\section*{Finite dielectric cusp of the Kittel antiferroelectric}

\subsection*{Statement}

Let two sublattices carry the polarisations $P_a$ and $P_b$ along one axis, and let the free energy density be
\begin{equation}
G=f\,(P_a^2+P_b^2)+g\,P_aP_b+h\,(P_a^4+P_b^4),\qquad f=\frac g2+r\,(T-T_c),
\label{eq:G}
\end{equation}
with constants $g,h,r>0$. Let $P=P_a+P_b$ be the total polarisation and $\chi=(dP/dE)_{E=0}$ the static uniform susceptibility in equilibrium. Then
\begin{equation}
\frac1\chi=
\begin{cases}
g+r\,(T-T_c), & T\ge T_c,\\[2pt]
g+2r\,(T_c-T), & T<T_c.
\end{cases}
\label{eq:result}
\end{equation}
The susceptibility is continuous at $T_c$ and has its maximum there, with the finite value $1/g$. Its slope jumps from $+2r/g^2$ just below $T_c$ to $-r/g^2$ just above it, so the maximum is a cusp.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The polarisations are uniform within each sublattice. Each is a dipole moment per volume of the whole crystal, so that the total polarisation is the sum $P_a+P_b$.
\item The field $E$ is the macroscopic field inside the material, directed along the polarisation axis. It acts equally on both sublattices. At fixed $T$ and $E$, equilibrium is the global minimum of
\begin{equation}
\Phi=G-E\,(P_a+P_b).
\label{eq:Phi}
\end{equation}
\item The coefficients $g$, $h$ and $r$ do not depend on temperature or field. Fluctuations about the minimum are left out of the model.
\item SI units are used. Then $\chi$ has the unit F/m, $g$ has the unit V\,m/C, and the dimensionless susceptibility is $\chi/\varepsilon_0$.
\end{enumerate}

The abbreviations $\tau=T-T_c$ and $\theta=T_c-T=-\tau$ are used below.

\subsection*{Step 1: uniform and staggered variables}

Introduce the staggered polarisation $A=P_a-P_b$. Then $P_a=(P+A)/2$ and $P_b=(P-A)/2$, which gives
\begin{align}
P_a^2+P_b^2&=\tfrac12(P^2+A^2), \nonumber\\
P_aP_b&=\tfrac14(P^2-A^2), \nonumber\\
P_a^4+P_b^4&=\tfrac18(P^4+6P^2A^2+A^4).
\end{align}
In the last line the odd powers of $A$ cancel between the two sublattices. The quadratic coefficients of $P^2$ and $A^2$ in $G$ are therefore
\begin{equation}
\frac f2+\frac g4=\frac{g+r\tau}{2},\qquad
\frac f2-\frac g4=\frac{r\tau}{2},
\end{equation}
and the free energy becomes
\begin{equation}
G=\frac{g+r\tau}{2}P^2+\frac{r\tau}{2}A^2+\frac h8\left(P^4+6P^2A^2+A^4\right).
\label{eq:GPA}
\end{equation}
The coefficient of $A^2$ changes sign at $T_c$, where the coefficient of $P^2$ equals $g/2>0$. The field term in \eqref{eq:Phi} is $-EP$ and does not contain $A$.

\subsection*{Step 2: equilibrium without field}

For $T\ge T_c$ every term of \eqref{eq:GPA} is non-negative, and $G$ vanishes at $P=A=0$ alone. This is the unique minimum.

For $T<T_c$ set $s=P^2+A^2$. Since $P^4+6P^2A^2+A^4=s^2+4P^2A^2$, completing the square in $s$ gives
\begin{equation}
G=\frac g2P^2+\frac h2P^2A^2+\frac h8\left(s-\frac{2r\theta}{h}\right)^2-\frac{r^2\theta^2}{2h}.
\label{eq:square}
\end{equation}
The first three terms are non-negative. They vanish together when $P=0$ and $A^2=A_0^2$, with
\begin{equation}
A_0^2=\frac{2r\theta}{h}.
\label{eq:A0}
\end{equation}
These two states, $A=\pm A_0$, are the global minima. In sublattice terms they are $P_a=-P_b=\pm p$ with
\begin{equation}
p=\frac{A_0}{2}=\sqrt{\frac{r\,(T_c-T)}{2h}}.
\label{eq:p}
\end{equation}
The low-temperature state is antipolar, and its order parameter grows continuously from zero at $T_c$.

\subsection*{Step 3: stationarity in a field}

The function $G-EP$ is continuous and grows as the fourth power of the polarisations, so it has a global minimum for every $E$. At the minimum both partial derivatives vanish:
\begin{align}
A\left[r\tau+\frac h2\,(3P^2+A^2)\right]&=0,
\label{eq:statA}\\
(g+r\tau)P+\frac h2P^3+\frac{3h}{2}PA^2&=E.
\label{eq:statP}
\end{align}

\subsection*{Step 4: susceptibility at and above $T_c$}

For $\tau\ge0$ and $A\neq0$ the bracket in \eqref{eq:statA} is positive, because it contains $hA^2/2>0$ and no negative term. Hence $A=0$ for every field, and \eqref{eq:statP} reduces to
\begin{equation}
E=(g+r\tau)P+\frac h2P^3 .
\label{eq:EPabove}
\end{equation}
Both terms on the right have the sign of $P$, so $|P|\le|E|/(g+r\tau)$ and $P\to0$ as $E\to0$. Dividing by $P$ and taking this limit gives
\begin{equation}
\frac1\chi=\lim_{E\to0}\frac EP=g+r\,(T-T_c).
\end{equation}
This includes $T=T_c$, where $1/\chi=g$.

\subsection*{Step 5: susceptibility below $T_c$}

First it must be shown that a weak field leaves the equilibrium close to the antipolar state. The global minimum of $G-EP$ cannot lie above the value taken by this function at $P=0$, $A=A_0$, which is $-r^2\theta^2/(2h)$. Inserting \eqref{eq:square} yields
\begin{equation}
\frac g2P^2+\frac h2P^2A^2+\frac h8\,(s-A_0^2)^2\le EP .
\label{eq:bound}
\end{equation}
Each term on the left is non-negative. The first gives $|P|\le 2|E|/g$, so that $EP\le 2E^2/g$. The third then gives
\begin{equation}
(s-A_0^2)^2\le\frac{16E^2}{gh}.
\end{equation}
As $E\to0$, it follows that $P\to0$, $s\to A_0^2$ and therefore $A^2=s-P^2\to A_0^2>0$. For a sufficiently weak field $A$ is non-zero, and the bracket in \eqref{eq:statA} must vanish:
\begin{equation}
A^2=\frac{2r\theta}{h}-3P^2 .
\label{eq:AofP}
\end{equation}
The staggered polarisation responds to the field in second order in $P$. Substitution into \eqref{eq:statP} gives
\begin{align}
E&=(g-r\theta)P+\frac h2P^3+\frac{3h}{2}P\left(\frac{2r\theta}{h}-3P^2\right)\nonumber\\
&=(g-r\theta+3r\theta)P+\left(\frac h2-\frac{9h}{2}\right)P^3\nonumber\\
&=(g+2r\theta)P-4hP^3 .
\label{eq:EPbelow}
\end{align}
Dividing by $P$ and letting $E\to0$ gives
\begin{equation}
\frac1\chi=g+2r\,(T_c-T).
\end{equation}
The states $A>0$ and $A<0$ obey the same equation for $P$, so the susceptibility does not depend on which of them is occupied. This completes the proof of \eqref{eq:result}.

The coefficient $2r\theta$ has two parts. The quadratic term of $G$ contributes $-r\theta$, and the coupling of $P^2$ to the antipolar order contributes $+3r\theta$. The second part outweighs the first, so cooling below $T_c$ lowers the susceptibility.

\subsection*{Step 6: the cusp}

Both branches of \eqref{eq:result} tend to $g$ at $T_c$, so $\chi$ is continuous there. At every other temperature a positive term is added to $g$, and therefore
\begin{equation}
\chi(T)<\chi(T_c)=\frac1g\qquad (T\ne T_c).
\end{equation}
Differentiation of the two branches gives the one-sided slopes
\begin{equation}
\left.\frac{d\chi}{dT}\right|_{T_c^-}=\frac{2r}{g^2},\qquad
\left.\frac{d\chi}{dT}\right|_{T_c^+}=-\frac{r}{g^2}.
\label{eq:slopes}
\end{equation}

The asymmetry can be expressed by temperatures. For a chosen fraction $x>0$, the inverse susceptibility reaches $(1+x)g$ at
\begin{equation}
T_+=T_c+\frac{xg}{r},\qquad T_-=T_c-\frac{xg}{2r},
\label{eq:Tx}
\end{equation}
where the second temperature requires $xg/(2r)<T_c$. The point below $T_c$ lies half as far from the maximum as the point above it.

\subsection*{Check in the sublattice variables}

The same result follows without the variables $P$ and $A$. Stationarity of \eqref{eq:Phi} reads
\begin{align}
2fP_a+gP_b+4hP_a^3&=E,\nonumber\\
2fP_b+gP_a+4hP_b^3&=E.
\label{eq:sub}
\end{align}
Below $T_c$, write $P_a=p+\delta_a$ and $P_b=-p+\delta_b$ and keep first order in $\delta_a$, $\delta_b$ and $E$. With \eqref{eq:p}, both diagonal coefficients are
\begin{equation}
D=2f+12hp^2=(g-2r\theta)+6r\theta=g+4r\theta ,
\end{equation}
and the linear equations are
\begin{equation}
D\delta_a+g\delta_b=E,\qquad g\delta_a+D\delta_b=E .
\end{equation}
Their difference is $(D-g)(\delta_a-\delta_b)=0$. Since $D-g=4r\theta>0$, the two responses are equal. Their sum is $(D+g)(\delta_a+\delta_b)=2E$, and hence
\begin{equation}
\frac1\chi=\frac{D+g}{2}=g+2r\theta ,
\end{equation}
in agreement with \eqref{eq:result}. The factor 2 in the sum arises because the field drives both sublattices.

\subsection*{Why the maximum stays finite}

Consider a staggered field $E_s$ that enters through an added term $-E_sA$, and let $\chi_s=(dA/dE_s)_{E_s=0}$ be the response about one chosen zero-field minimum. The second derivatives of \eqref{eq:GPA} are
\begin{align}
\frac{\partial^2G}{\partial P^2}&=g+r\tau+\frac{3h}{2}(P^2+A^2),\nonumber\\
\frac{\partial^2G}{\partial A^2}&=r\tau+\frac{3h}{2}(P^2+A^2),\nonumber\\
\frac{\partial^2G}{\partial P\,\partial A}&=3hPA .
\end{align}
The mixed derivative vanishes at the zero-field minima, where $P=0$. For $T\ne T_c$ the two inverse susceptibilities are then the first two derivatives, taken at the minimum. Subtracting them gives
\begin{equation}
\frac1\chi-\frac1{\chi_s}=g .
\label{eq:offset}
\end{equation}
Explicitly, $1/\chi_s$ equals $r(T-T_c)$ above $T_c$ and $2r(T_c-T)$ below. The staggered susceptibility diverges at $T_c$ from both sides. The inverse uniform susceptibility has the same temperature dependence, shifted upwards by the intersublattice constant $g$, and this shift sets the finite maximum $1/g$.

\subsection*{Numerical illustration: a model of a tetragonal ZrO$_2$ film}

A tetragonal ZrO$_2$ film is mapped on the two-sublattice model by assumption. The polarisation axis is taken along the film normal, and the zero-field state below $T_c$ is taken as $P_a=-P_b$. The assumed parameters are $T_c=$ 600 K, $g=$ 3 × 10⁹ V\,m/C, $r=$ 10⁶ V\,m/(C\,K) and $h=$ 1.5 × 10¹⁰ V\,m$^5$/C$^3$. The numbers below are results of this model and not properties of ZrO$_2$.

The film has the thickness $d=$ 10 nm and lies between ideal electrodes without interface layers. A voltage $V$ then produces the uniform field $E=V/d$. The free charge per area on an electrode is $\varepsilon_0E+P$, so the zero-bias capacitance per area is $(\varepsilon_0+\chi)/d$. Equations \eqref{eq:p} and \eqref{eq:result} give:

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $p$ (C/m$^2$) & $\chi/\varepsilon_0$ & $(\varepsilon_0+\chi)/d$ (F/m$^2$)\\
\hline
300 & 0.100 & 31.4 & 0.0287\\
600 & 0 & 37.6 & 0.0342\\
900 & 0 & 34.2 & 0.0312\\
\hline
\end{tabular}
\end{center}

The first and last temperatures are equally far from $T_c$. The susceptibility is lower at the first, as the doubled slope of $1/\chi$ below $T_c$ requires. By \eqref{eq:Tx}, a rise of $1/\chi$ by 5\,\% above its minimum takes 150 K of heating from $T_c$, or 75 K of cooling.

How differently does the susceptibility fall on the two sides of the cusp? The plot shows $\chi/\varepsilon_0$ of the model film against the distance $|T-T_c|$ from the maximum, with $g=$ 3 × 10⁹ V\,m/C and $r=$ 10⁶ V\,m/(C\,K) held fixed. Both branches start at the common finite value 37.6, but the cooling branch starts downwards twice as steeply and stays below the heating branch.

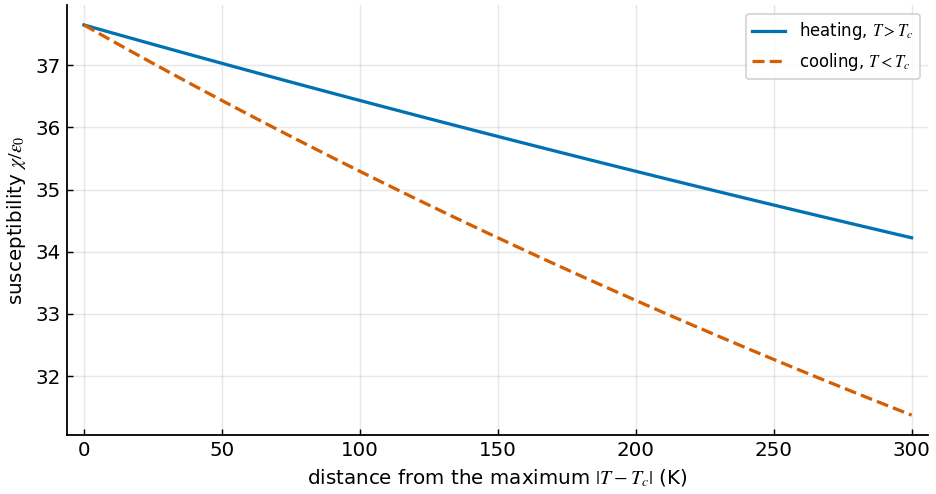

A test of the linear response at 300 K uses a voltage of 0.1 V. The linear result $\chi V/d$ is 0.00278 C/m$^2$. Numerical solution of the full equations \eqref{eq:sub} near $P_a=p$, $P_b=-p$ gives a polarisation larger by the factor 1.00013. An excess is what the negative cubic term in \eqref{eq:EPbelow} demands.

The dielectric maximum of the model film is thus $\chi/\varepsilon_0=1/(\varepsilon_0g)=$ 37.6, reached at $T_c$.